**Student:** You say that once scattering spreads the Drude peak over the whole band, the dc conductivity no longer depends on the band width $W$. Where does the range of the hopping enter?

**Lecturer:** In the f-sum rule. Take independent electrons with hopping Hamiltonian $H$, polarisation $P=e\sum_i x_i n_i$ and volume $V$. With $\sigma$ the real part of the conductivity along $x$,

$$\int_0^\infty \sigma\,d\omega=\frac{\pi}{2\hbar^2V}\,\langle[P,[H,P]]\rangle .$$

The double commutator multiplies each hop of length $\ell$ along $x$ by $-e^2\ell^2$. If every hop has length $d$, the kinetic energy factors out.

**Student:** And for Nb₃Sn?

**Lecturer:** Use a model: uncoupled Nb chains along the three cubic axes, equally many along each, with spacing $d=a/2$ and volume $\Omega_0=a^3/6$ per Nb atom. One third of the atoms serve each direction, so

$$\int_0^\infty \sigma\,d\omega=\frac{\pi e^2d^2|E_{\rm kin}|}{6\hbar^2\Omega_0},$$

with $E_{\rm kin}$ per Nb atom. Spreading the peak means $\sigma(0)=\gamma(\hbar/W)\int_0^\infty\sigma\,d\omega$, where $\gamma$ describes the line shape. With $|E_{\rm kin}|=\alpha W$,

$$\sigma_1=\frac{\pi\gamma\alpha e^2d^2}{6\hbar\Omega_0}.$$

**Student:** Suppose electrons also hop to second neighbours on the chain. That just adds to $E_{\rm kin}$, so your formula already covers it.

**Lecturer:** It doesn't. Those hops have length $2d$, so their energy counts four times. Let $K_1$ and $K_2$ be minus the mean energies per atom of the two kinds of hop. Then $|E_{\rm kin}|d^2$ becomes $(K_1+4K_2)d^2$, not $(K_1+K_2)d^2$.

**Student:** But $W$ changes too.

**Lecturer:** Check it. With amplitudes $-t$ and $-t'$, $t>0$, and $\theta=kd$,

$$\varepsilon=-2t\cos\theta-2t'\cos2\theta,\qquad \frac{d\varepsilon}{d\theta}=2\sin\theta\,(t+4t'\cos\theta).$$

For $|t'|<t/4$ the energy rises all the way from $\theta=0$ to $\pi$, so $W=4t$, whatever $t'$ is. I assume that the disorder leaves the mean hop energies at their zero-temperature values in the ordered chain, and that $\gamma$ stays fixed. Filling $|\theta|<\varphi$ with both spins gives, per orbital,

$$K_1=\frac{4t}{\pi}\sin\varphi,\qquad K_2=\frac{2t'}{\pi}\sin2\varphi .$$

Hence $K_2/K_1=(t'/t)\cos\varphi$. With $\alpha=K_1/W$ taken from the nearest-neighbour chain,

$$\sigma(0)=\sigma_1\left(1+4\,\frac{t'}{t}\cos\varphi\right).$$

**Student:** So at half filling, $\varphi=\pi/2$, it vanishes?

**Lecturer:** Yes, and beyond half filling it changes sign.

**Student:** How large is it here?

**Lecturer:** Assume 5 identical d orbitals per Nb atom, a filled fraction 0.4 (so $\varphi=\pi$ × 0.4), $t'/t=$ 0.1 and $\gamma=$ 1. The compiled lattice constant is $a=$ 5.289 Å (Priinits 2024, temperature not stated). Then $\alpha=$ 1.51, and the nearest-neighbour resistivity is 1.83 × 10⁻⁶ Ω m. The second-neighbour hops raise the conductivity by 12 %, which lowers the model's resistivity to 1.63 × 10⁻⁶ Ω m.

**Student:** And if I put the full kinetic energy into your old formula?

**Lecturer:** You would recover one quarter of the correction. The rest, 9.3 % of $\sigma_1$, comes from the longer hop length. Neither share depends on $W$ at fixed $t'/t$, so the saturation value shifts but still does not depend on the band width.

The filled fraction $\varphi/\pi$ is varied in the plot of $\sigma(0)$, with $t'/t=$ 0.1, $\gamma=$ 1, 5 orbitals per Nb atom and $a=$ 5.289 Å held fixed. The second-neighbour hops raise the conductivity below half filling and lower it above, and all three curves meet at half filling. Your version, with the full kinetic energy in the old formula, goes only a quarter of the way from $\sigma_1$ to the correct curve.

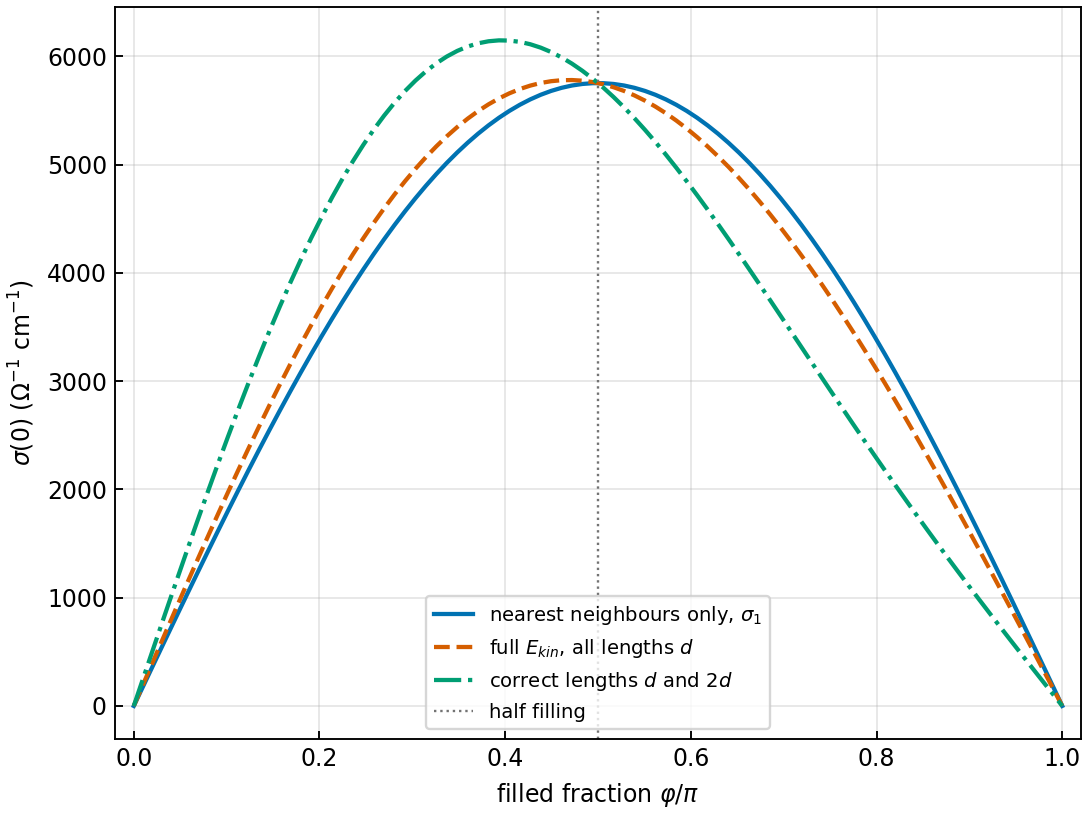

